# What distance could add to Schwarz screening

Let two normalized s-type Gaussians, with exponents $a$ and $b$ and centres a distance $d$ apart, form a pair density. The Schwarz inequality bounds its Coulomb integral with an identical copy by the pair's self-repulsion, $Q_{ab}^2$. Moving the copy away by $R$ leaves this bound unchanged, while the integral itself decays. Some integrals therefore pass the screening test although they are negligible. Which pairs produce them?

Write $F(R)$ for the ratio of bound to integral. The squared overlap of the two Gaussians multiplies both quantities and cancels, so $F$ depends on $R$ and $a+b$, but not on $d$. One curve in panel (b) therefore serves every point on the matching curve in panel (a). With a threshold $\tau$, an integral is retained needlessly when

$$
\tau \le Q_{ab}^2 < \tau\,F(R).
$$

On the logarithmic axis of panel (a), this is a band resting on the dotted line, with its height set by panel (b).

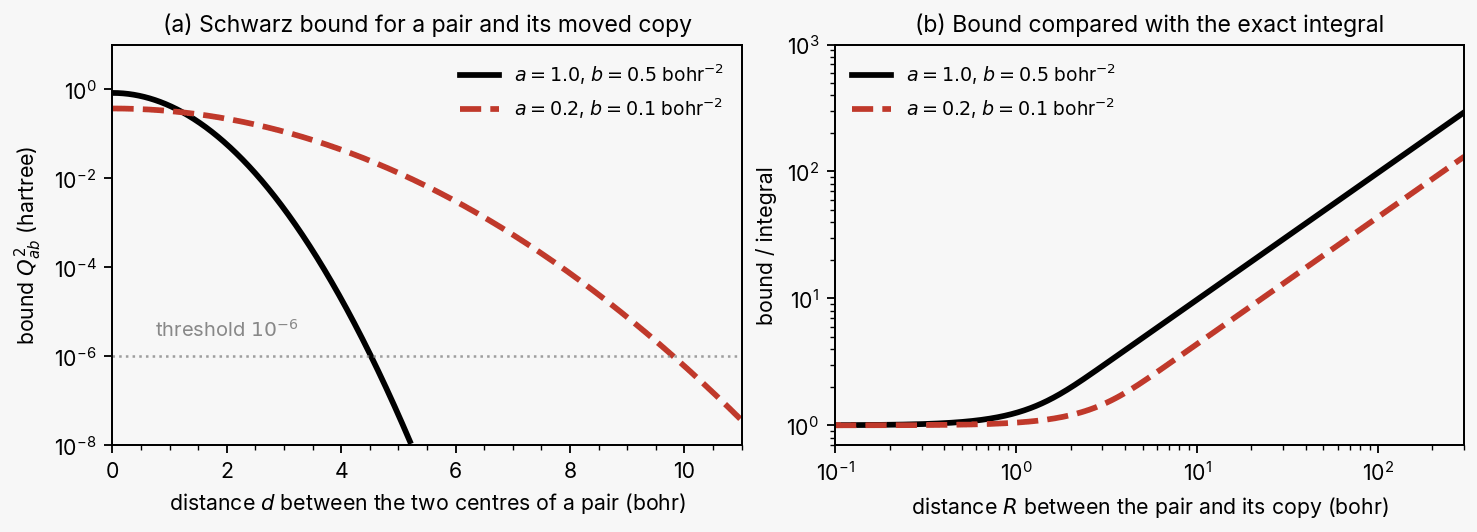

## Reading the band

Place the copy at $R=100$ bohr. The solid black curve in (b) gives $F\approx10^2$, so the band in (a) reaches two decades above the threshold, to $10^{-4}$ hartree. The black curve enters it at $d\approx3.7$ bohr and leaves it at the dotted line. The difference between these two distances is the range of pairs for which knowing $R$ would save an integral: slightly less than 1 bohr.

The same construction for the dashed red curve starts from a smaller $F$, hence a lower band. Yet the interval in $d$ comes out about twice as wide, because the diffuse pair's bound falls much less steeply where it crosses the band. To a first approximation,

$$
\Delta d\approx\frac{\ln F(R)}{\left|\mathrm d\ln Q_{ab}^2/\mathrm d d\right|},
$$

with the slope taken at the threshold.

## What the width implies

On the straight part of (b), $F$ is proportional to $R$. Ten times the separation thus raises the top of the band by only one decade, and the Gaussian fall in (a) turns that decade into a modest change in $d$. Distance information removes integrals from the weak edge of the pair list, and its reach into the list grows slowly.

The strong pairs stay. For the black pair at $d=0$, dividing the bound by $F(100\ \text{bohr})$ leaves about $8\times10^{-3}$ hartree, thousands of times the threshold. Such integrals are long-ranged in fact, and a sharper bound cannot discard them.

This estimate relies on the pairs carrying charge, which makes the integral fall as $1/R$. For a pair density with zero net charge, such as an s–p product on one centre, $F$ rises faster and the band must be constructed anew.